# Weiss zone law, zone axis and addition rule

The lattice planes $(hkl)$ are parallel to the lattice row $[uvw]$ if and only if $hu+kv+lw=0$. This condition contains no cell length and no cell angle, so it has the same form in every crystal system. From it follow the direction in which two planes meet, the test for three planes to share a direction, and the rule that generates all the planes through that direction.

## 1. Premises and conventions

**Lattice.** The crystal is described by a three-dimensional lattice in Euclidean space. Its basis vectors $\mathbf a,\mathbf b,\mathbf c$ are non-coplanar and right-handed, so that the cell volume

$$V=\mathbf a\cdot(\mathbf b\times\mathbf c)$$

is positive. Their lengths and mutual angles are otherwise arbitrary. The origin is a lattice point, and a general point is

$$\mathbf r(\mathbf X)=x\,\mathbf a+y\,\mathbf b+z\,\mathbf c,\qquad \mathbf X=(x,y,z).$$

The basis is primitive: a point is a lattice point if and only if $x,y,z$ are integers. Section 8 extends the results to centred cells.

**Triples.** Bold lower-case letters are vectors in space. Bold capitals are triples of numbers, treated as columns in matrix products. Between triples, the dot and the cross denote the component formulas

$$\mathbf X_1\cdot\mathbf X_2=x_1x_2+y_1y_2+z_1z_2,$$

$$\mathbf X_1\times\mathbf X_2=(y_1z_2-z_1y_2,\;z_1x_2-x_1z_2,\;x_1y_2-y_1x_2).$$

These are arithmetic operations that make no reference to the shape of the cell. The cross product of two triples vanishes if and only if they are linearly dependent. The expansion

$$\mathbf X\times(\mathbf Y\times\mathbf Z)=\mathbf Y\,(\mathbf X\cdot\mathbf Z)-\mathbf Z\,(\mathbf X\cdot\mathbf Y)\tag{1}$$

is a polynomial identity in the components, and it holds for triples as it does for vectors. A bar over an index denotes a minus sign.

**Two facts about integers.** An integer triple is called *primitive* if the greatest common divisor of its entries is 1.

- **Fact A** (Bézout's identity). For a primitive triple $\mathbf U$ there is an integer triple $\mathbf W$ with $\mathbf W\cdot\mathbf U=1$.
- **Fact B.** If an integer triple $\mathbf X$ equals $\lambda\mathbf U$ with $\mathbf U$ primitive, then $\lambda$ is an integer. Indeed, Fact A gives $\lambda=\mathbf W\cdot\mathbf X$, which is a sum of products of integers.

**Rows.** A lattice row is a straight line through two lattice points. Dividing the difference of their coordinates by its greatest common divisor gives a primitive triple $\mathbf U=(u,v,w)$, written $[uvw]$, and a vector

$$\mathbf t=u\,\mathbf a+v\,\mathbf b+w\,\mathbf c.$$

By Fact B, the lattice points on the row are separated by integer multiples of $\mathbf t$. The length $t=\lvert\mathbf t\rvert$ is therefore the period of the row. The triples $\mathbf U$ and $-\mathbf U$ describe the same row in opposite senses.

## 2. The reciprocal basis

We define the reciprocal basis without a factor $2\pi$:

$$\mathbf a^*=\frac{\mathbf b\times\mathbf c}{V},\qquad \mathbf b^*=\frac{\mathbf c\times\mathbf a}{V},\qquad \mathbf c^*=\frac{\mathbf a\times\mathbf b}{V}.\tag{2}$$

The definition of $V$ gives $\mathbf a^*\cdot\mathbf a=1$. A cross product is perpendicular to both its factors, so $\mathbf a^*\cdot\mathbf b=\mathbf a^*\cdot\mathbf c=0$. The triple product is unchanged by cyclic permutation, so the corresponding relations hold for $\mathbf b^*$ and $\mathbf c^*$.

To a triple $\mathbf H=(h,k,l)$ we assign the vector

$$\mathbf g(\mathbf H)=h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^*.$$

Of the nine terms in its scalar product with $\mathbf r(\mathbf X)$, the six mixed ones vanish, which leaves

$$\mathbf g(\mathbf H)\cdot\mathbf r(\mathbf X)=hx+ky+lz=\mathbf H\cdot\mathbf X.\tag{3}$$

The cross products of the reciprocal vectors follow from (1):

$$(\mathbf c\times\mathbf a)\times(\mathbf a\times\mathbf b)=\mathbf a\,[(\mathbf c\times\mathbf a)\cdot\mathbf b]-\mathbf b\,[(\mathbf c\times\mathbf a)\cdot\mathbf a]=V\mathbf a.$$

Dividing by $V^2$ and permuting cyclically gives

$$\mathbf b^*\times\mathbf c^*=\frac{\mathbf a}{V},\qquad \mathbf c^*\times\mathbf a^*=\frac{\mathbf b}{V},\qquad \mathbf a^*\times\mathbf b^*=\frac{\mathbf c}{V}.\tag{4}$$

## 3. Lattice planes and Miller indices

A lattice plane is a plane through three non-collinear lattice points. Let their coordinates be $\mathbf X_0$, $\mathbf X_0+\mathbf X_1$ and $\mathbf X_0+\mathbf X_2$. The vector $\mathbf r(\mathbf X_1)\times\mathbf r(\mathbf X_2)$ is normal to the plane. In its expansion, $\mathbf b\times\mathbf c$ has the coefficient $y_1z_2-z_1y_2$, and the other two coefficients follow by cyclic permutation. With (2),

$$\mathbf r(\mathbf X_1)\times\mathbf r(\mathbf X_2)=V\,\mathbf g(\mathbf X_1\times\mathbf X_2).\tag{5}$$

The triple $\mathbf X_1\times\mathbf X_2$ has integer entries, and it is non-zero because the points are not collinear. Dividing it by its greatest common divisor gives a primitive triple $\mathbf H$, and $\mathbf g(\mathbf H)$ is normal to the plane. A point $\mathbf X$ lies in the plane when $\mathbf r(\mathbf X-\mathbf X_0)$ is perpendicular to this normal. By (3), that condition reads

$$hx+ky+lz=m,\tag{6}$$

where $m=\mathbf H\cdot\mathbf X_0$ is an integer.

Conversely, (6) defines a lattice plane for every primitive $\mathbf H$ and every integer $m$. Fact A supplies a triple $\mathbf W$ with $\mathbf H\cdot\mathbf W=1$, so the lattice point $m\mathbf W$ satisfies (6). So do the points displaced from it by $(0,l,-k)$, $(-l,0,h)$ and $(k,-h,0)$, and these displacements span two dimensions.

The planes (6) for all integers $m$ form the **family** $(hkl)$, and each lattice point lies on one of them. The member $m=1$ cuts the axes at $\mathbf a/h$, $\mathbf b/k$ and $\mathbf c/l$, and it is parallel to any axis whose index is zero. Thus $h,k,l$ are the Miller indices as defined by intercepts.

The signed distance of plane $m$ from the origin is $m/\lvert\mathbf g\rvert$. Neighbouring planes are therefore separated by

$$d=\frac{1}{\lvert\mathbf g(\mathbf H)\rvert}.\tag{7}$$

By Fact B, two families are parallel if and only if $\mathbf H_2=\pm\mathbf H_1$. For a crystal face, we choose the sign so that $\mathbf g$ is the outward normal.

## 4. The zone law

Take a row $[uvw]$ through a lattice point $\mathbf X_0$. Its points have coordinates $\mathbf X(s)=\mathbf X_0+s\mathbf U$, with $s$ real. Along the row, the left side of (6) takes the values

$$\mathbf H\cdot\mathbf X(s)=m_0+sN,$$

where $m_0=\mathbf H\cdot\mathbf X_0$ and $N=hu+kv+lw$ are integers. There are two cases.

- If $N=0$, the value is $m_0$ for every $s$. The whole row lies in plane $m_0$ and is parallel to the other planes of the family.
- If $N\neq0$, the row meets plane $m$ at the single point $s=(m-m_0)/N$. It lies in no plane of the family and is parallel to none.

The cases are exhaustive, which proves the **Weiss zone law**:

$$\boxed{\;(hkl)\text{ contains }[uvw]\iff hu+kv+lw=0\;}\tag{8}$$

Here "contains" means that the member of the family through any one point of the row holds the entire row. The proof used no value of a cell length or angle, so (8) holds for triclinic lattices and for all lattices of higher symmetry.

A non-zero $N$ also has a geometric meaning. One period of the row changes $m$ by $N$, so the row advances through $\lvert N\rvert$ interplanar spacings per period. Its inclination $\chi$ to the planes therefore satisfies

$$\sin\chi=\frac{\lvert N\rvert\,d}{t}.\tag{9}$$

The set of all families that contain a given row is a **zone**, and the row is the **zone axis**. By (3) and (8), the normals of the families in a zone lie in the plane through the origin perpendicular to $\mathbf t$.

## 5. The zone axis of two planes

Let $(h_1k_1l_1)$ and $(h_2k_2l_2)$ be non-parallel families, with normals $\mathbf g_1$ and $\mathbf g_2$. The line of intersection of a plane from each is perpendicular to both normals, so it runs along $\mathbf g_1\times\mathbf g_2$. Expanding this product gives

$$\begin{aligned}\mathbf g_1\times\mathbf g_2={}&(k_1l_2-l_1k_2)\,\mathbf b^*\times\mathbf c^*\\&+(l_1h_2-h_1l_2)\,\mathbf c^*\times\mathbf a^*\\&+(h_1k_2-k_1h_2)\,\mathbf a^*\times\mathbf b^*.\end{aligned}$$

Substituting (4) converts it into a vector of the direct lattice divided by $V$:

$$\mathbf g_1\times\mathbf g_2=\frac{1}{V}\,\mathbf r(\mathbf H_1\times\mathbf H_2).\tag{10}$$

The factor $1/V$ is common to all three coefficients and cancels from their ratios. The **zone axis** is therefore

$$\boxed{\;u:v:w=(k_1l_2-l_1k_2):(l_1h_2-h_1l_2):(h_1k_2-k_1h_2)\;}\tag{11}$$

Substitution into (8) for the first plane gives

$$h_1(k_1l_2-l_1k_2)+k_1(l_1h_2-h_1l_2)+l_1(h_1k_2-k_1h_2)=0,$$

since the six terms cancel in pairs. The same cancellation occurs for the second plane.

The three entries in (11) are integers and are not all zero. Any two non-parallel lattice planes therefore meet in a line parallel to a lattice row. To obtain the primitive triple of that row, write

$$\mathbf H_1\times\mathbf H_2=n\,\mathbf U,\tag{12}$$

where $n$ is the positive greatest common divisor of the three entries. Interchanging the planes reverses $\mathbf U$ and leaves the row unchanged.

Let $\varphi$ be the angle between $\mathbf g_1$ and $\mathbf g_2$, with $0<\varphi<\pi$. By (7), the left side of (10) has length $\sin\varphi/(d_1d_2)$. By (12), the right side has length $nt/V$. The period along the intersection is thus

$$t=\frac{V\sin\varphi}{n\,d_1d_2}.\tag{13}$$

Equation (5) solves the converse problem: the family that contains two non-parallel rows $\mathbf U_1$ and $\mathbf U_2$ has indices proportional to $\mathbf U_1\times\mathbf U_2$.

## 6. Three planes in one zone

Three families are **tautozonal** if there is a row that all three contain. Form the determinant of their indices and expand it along the third line:

$$D=\begin{vmatrix}h_1&k_1&l_1\\h_2&k_2&l_2\\h_3&k_3&l_3\end{vmatrix}=\mathbf H_3\cdot(\mathbf H_1\times\mathbf H_2).\tag{14}$$

Suppose first that families 1 and 2 are not parallel. By Section 5 they share a single row direction $\mathbf U$, and (12) turns (14) into

$$D=n\,(h_3u+k_3v+l_3w).$$

Since $n\geq1$, the determinant vanishes if and only if the third family satisfies (8) for that row.

Suppose instead that families 1 and 2 are parallel. Two lines of the determinant are then proportional, so $D=0$. A common row also exists: it is the zone axis of families 1 and 3 if these are not parallel, and any row of the first family if they are. In both cases,

$$\boxed{\;\text{three families are tautozonal}\iff D=0\;}\tag{15}$$

Taking the scalar product of (10) with $\mathbf g_3$ and using (3) gives $\mathbf g_3\cdot(\mathbf g_1\times\mathbf g_2)=D/V$. Condition (15) is therefore equivalent to the three normals being coplanar.

## 7. The addition rule

### Sums of indices stay in the zone

Let the non-parallel families $\mathbf H_1$ and $\mathbf H_2$ have the zone axis $\mathbf U$. For integers $p$ and $q$, not both zero, linearity gives

$$(p\mathbf H_1+q\mathbf H_2)\cdot\mathbf U=p\,(\mathbf H_1\cdot\mathbf U)+q\,(\mathbf H_2\cdot\mathbf U)=0.$$

The combination is non-zero because $\mathbf H_1$ and $\mathbf H_2$ are independent. This proves the **addition rule**: after removal of any common factor,

$$\boxed{\;(ph_1+qh_2,\;\;pk_1+qk_2,\;\;pl_1+ql_2)\;}\tag{16}$$

is a family of the same zone.

### Every family of the zone is obtained

The real solutions of $\mathbf H\cdot\mathbf U=0$ form a two-dimensional space, which $\mathbf H_1$ and $\mathbf H_2$ span. Any family $\mathbf H_3$ of the zone can therefore be written as $\lambda\mathbf H_1+\mu\mathbf H_2$ with real coefficients. Taking cross products and using (12) isolates them:

$$\mathbf H_3\times\mathbf H_2=\lambda n\,\mathbf U,\qquad \mathbf H_1\times\mathbf H_3=\mu n\,\mathbf U.$$

The left sides are integer triples and $\mathbf U$ is primitive. By Fact B, $p=\lambda n$ and $q=\mu n$ are integers, and

$$n\,\mathbf H_3=p\,\mathbf H_1+q\,\mathbf H_2.\tag{17}$$

Rule (16), with common factors removed, thus produces the entire zone. If $n=1$, every family of the zone is an integer combination of the starting pair without any division.

If $n>1$, some family of the zone requires division. To construct one, choose an integer triple $\mathbf W$ with $\mathbf W\cdot\mathbf H_1=1$ and put $\kappa=\mathbf W\cdot\mathbf H_2$. Equations (1) and (12) give

$$n\,\mathbf W\times\mathbf U=\mathbf W\times(\mathbf H_1\times\mathbf H_2)=\kappa\,\mathbf H_1-\mathbf H_2.$$

It follows that

$$\mathbf H_0=\frac{\mathbf H_2-\kappa\,\mathbf H_1}{n}=\mathbf U\times\mathbf W\tag{18}$$

is an integer triple of the zone, although its coefficient of $\mathbf H_2$ is the fraction $1/n$. It satisfies $\mathbf H_1\times\mathbf H_0=\mathbf U$. A common factor of its entries would divide $\mathbf U$, so $\mathbf H_0$ is primitive. The pair $\mathbf H_1,\mathbf H_0$ has $n=1$ and generates the zone without division.

### Position of the new plane

The normal of the combination (16) is $\mathbf g=p\,\mathbf g_1+q\,\mathbf g_2$. Take $q>0$, and let $\psi$ be the angle from $\mathbf g_1$ to $\mathbf g$. Then

$$\mathbf g_1\cdot\mathbf g=\frac{p}{d_1^2}+\frac{q\cos\varphi}{d_1d_2},\qquad \lvert\mathbf g_1\times\mathbf g\rvert=\frac{q\sin\varphi}{d_1d_2}.$$

The quotient of these expressions is

$$\cot\psi=\cot\varphi+\frac{p\,d_2}{q\,d_1\sin\varphi}.\tag{19}$$

The cotangent decreases between $0$ and $\pi$, so $p>0$ gives $0<\psi<\varphi$. A face whose indices are a sum with positive coefficients therefore has its normal between those of the two parent faces, and it bevels their common edge. For $p<0$ the normal lies beyond $\mathbf g_2$, at $\psi>\varphi$.

## 8. Other cells, lengths and angles

**Change of cell.** Let $A$ be the matrix whose columns are the Cartesian components of $\mathbf a,\mathbf b,\mathbf c$. Another right-handed cell of lattice vectors, such as a centred one, has the matrix $A'=AP$, where $P$ is an integer matrix with $\det P>0$.

The vector $\mathbf t=A\mathbf U=A'\mathbf U'$ is unchanged, so $\mathbf U'=P^{-1}\mathbf U$. By (3), the indices of a plane are the scalar products of $\mathbf g$ with the basis vectors, so $\mathbf H'=P^{\mathsf T}\mathbf H$. Hence

$$\mathbf H'\cdot\mathbf U'=\mathbf H^{\mathsf T}PP^{-1}\mathbf U=\mathbf H\cdot\mathbf U,\qquad D'=D\det P.$$

Conditions (8) and (15) keep their form, also after the triples are rescaled to coprime integers. The derivation of (10) holds for any right-handed basis, and (16) rests on linearity, so (11) and (16) keep their form too. The statements about the period $t$, the spacing $d$ and the divisor $n$ refer to a primitive basis.

**Metric.** Let $a,b,c$ be the cell lengths, and let $\alpha,\beta,\gamma$ be the angles between $\mathbf b$ and $\mathbf c$, between $\mathbf c$ and $\mathbf a$, and between $\mathbf a$ and $\mathbf b$. The metric matrix is

$$G=A^{\mathsf T}A=\begin{pmatrix}a^2&ab\cos\gamma&ac\cos\beta\\ab\cos\gamma&b^2&bc\cos\alpha\\ac\cos\beta&bc\cos\alpha&c^2\end{pmatrix}.$$

By (3), the reciprocal vectors are the columns of $(A^{-1})^{\mathsf T}$, so their scalar products form the matrix $G^{-1}$. Therefore

$$t^2=\mathbf U^{\mathsf T}G\,\mathbf U,\qquad \frac1{d^2}=\mathbf H^{\mathsf T}G^{-1}\mathbf H,\qquad \cos\varphi=d_1d_2\,\mathbf H_1^{\mathsf T}G^{-1}\mathbf H_2.\tag{20}$$

Since $\det G=(\det A)^2=V^2$, expanding the determinant gives

$$V=abc\sqrt{1-\cos^2\alpha-\cos^2\beta-\cos^2\gamma+2\cos\alpha\cos\beta\cos\gamma}.\tag{21}$$

## 9. Illustration: the edge between two cleavages of a triclinic crystal

Consider a model triclinic layered semiconductor, from which a flake is cleaved to form a transistor channel. Its primitive cell has the assumed lengths $a$ = 0.6 nm, $b$ = 0.7 nm and $c$ = 0.8 nm, and the assumed angles $\alpha$ = 100°, $\beta$ = 105° and $\gamma$ = 110°. The two cleavages are also assumed: $(001)$ forms the top of the flake and $(2\bar10)$ forms a side. All results below belong to this model.

**Direction of the edge.** With $\mathbf H_1=(0,0,1)$ and $\mathbf H_2=(2,-1,0)$, the entries of (11) are

$$\begin{aligned}k_1l_2-l_1k_2&=0\cdot0-1\cdot(-1)=1,\\ l_1h_2-h_1l_2&=1\cdot2-0\cdot0=2,\\ h_1k_2-k_1h_2&=0\cdot(-1)-0\cdot2=0.\end{aligned}$$

The cleavages meet along $[120]$, with $n=1$. By (8), a face is parallel to this edge if and only if $h+2k=0$.

**Lengths and angles.** Equation (21) gives $V$ = 0.2920 nm³. Equation (20) gives the spacings $d_1$ = 0.7398 nm and $d_2$ = 0.2897 nm, and an angle $\varphi$ = 75.91° between the normals. The interior angle of the flake at the edge is the supplement, 104.09°.

The period along the edge is, from (20),

$$t=\sqrt{a^2+4b^2+4ab\cos\gamma},$$

which equals 1.321 nm. Equation (13), which uses the volume, the two spacings and the angle between the normals, gives 1.321 nm.

**Cartesian check.** Put $\mathbf a$ along the first Cartesian axis and $\mathbf b$ in the plane of the first two axes, with a positive second component. The normals obtained from (2) are

- $\mathbf g_1$ = (0, 0, 1.352) nm⁻¹,
- $\mathbf g_2$ = (3.333, −0.3070, 0.8403) nm⁻¹.

They give $V\,\mathbf g_1\times\mathbf g_2$ = (0.1212, 1.3156, 0) nm. Direct addition gives $\mathbf a+2\mathbf b$ = (0.1212, 1.3156, 0) nm, in agreement with (10).

**Further faces.** Because $n=1$, the determinant (14) of the two cleavages and a third face equals $N=h+2k$. The table lists $d$ from (20), $\psi$ from (19) for the members of the zone, and the inclination $\chi$ of the edge to the face from (9).

| Face | $D=N$ | Combination | $d$ (nm) | $\psi$ (degrees) | $\chi$ (degrees) |
|---|---|---|---|---|---|
| $(001)$ | 0 | $\mathbf H_1$ | 0.740 | 0 | 0 |
| $(2\bar12)$ | 0 | $2\mathbf H_1+\mathbf H_2$ | 0.205 | 43.4 | 0 |
| $(2\bar11)$ | 0 | $\mathbf H_1+\mathbf H_2$ | 0.250 | 56.8 | 0 |
| $(2\bar10)$ | 0 | $\mathbf H_2$ | 0.290 | 75.9 | 0 |
| $(2\bar1\bar1)$ | 0 | $-\mathbf H_1+\mathbf H_2$ | 0.295 | 98.7 | 0 |
| $(1\bar11)$ | −1 | none | 0.409 | – | 18.0 |
| $(111)$ | 3 | none | 0.274 | – | 38.4 |

The faces $(2\bar12)$ and $(2\bar11)$ have $0<\psi<\varphi$ and bevel the cleavage edge. The faces $(1\bar11)$ and $(111)$ have $D\neq0$, so each cuts the line of the edge at a single point.

The normal of a face $p\mathbf H_1+q\mathbf H_2$ with $q>0$ turns steadily towards that of the top cleavage as $p/q$ grows, and the faces that bevel the edge lie below the line $\psi=\varphi$, at $p/q>0$. The curve is (19) for the zone $[120]$, with $d_1$ = 0.7398 nm, $d_2$ = 0.2897 nm and $\varphi$ = 75.91° held fixed. Only rational values of $p/q$ belong to lattice planes, and the points mark, from left to right, $(2\bar1\bar1)$, $(2\bar10)$, $(2\bar11)$ and $(2\bar12)$.

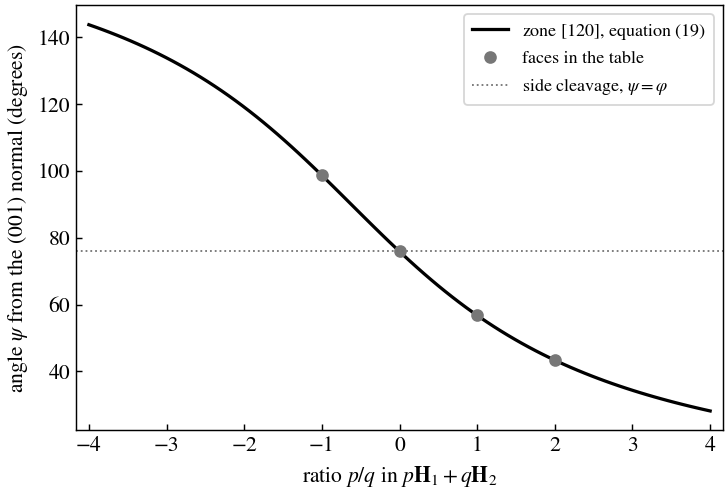

The pair $(2\bar11)$ and $(2\bar1\bar1)$ has the cross product $(2,4,0)$, which gives the same axis $[120]$ with $n=2$. The side cleavage is half the sum of these two triples and the top cleavage is half their difference, as (17) allows. Construction (18) with $\mathbf W=(0,0,1)$ has $\kappa=-1$ and returns the side cleavage $(2\bar10)$.

Changing the six cell parameters changes the spacings and angles through $G$. It leaves the edge indices $[120]$, the determinants and the combinations in the table unchanged, because these are computed from the Miller indices alone.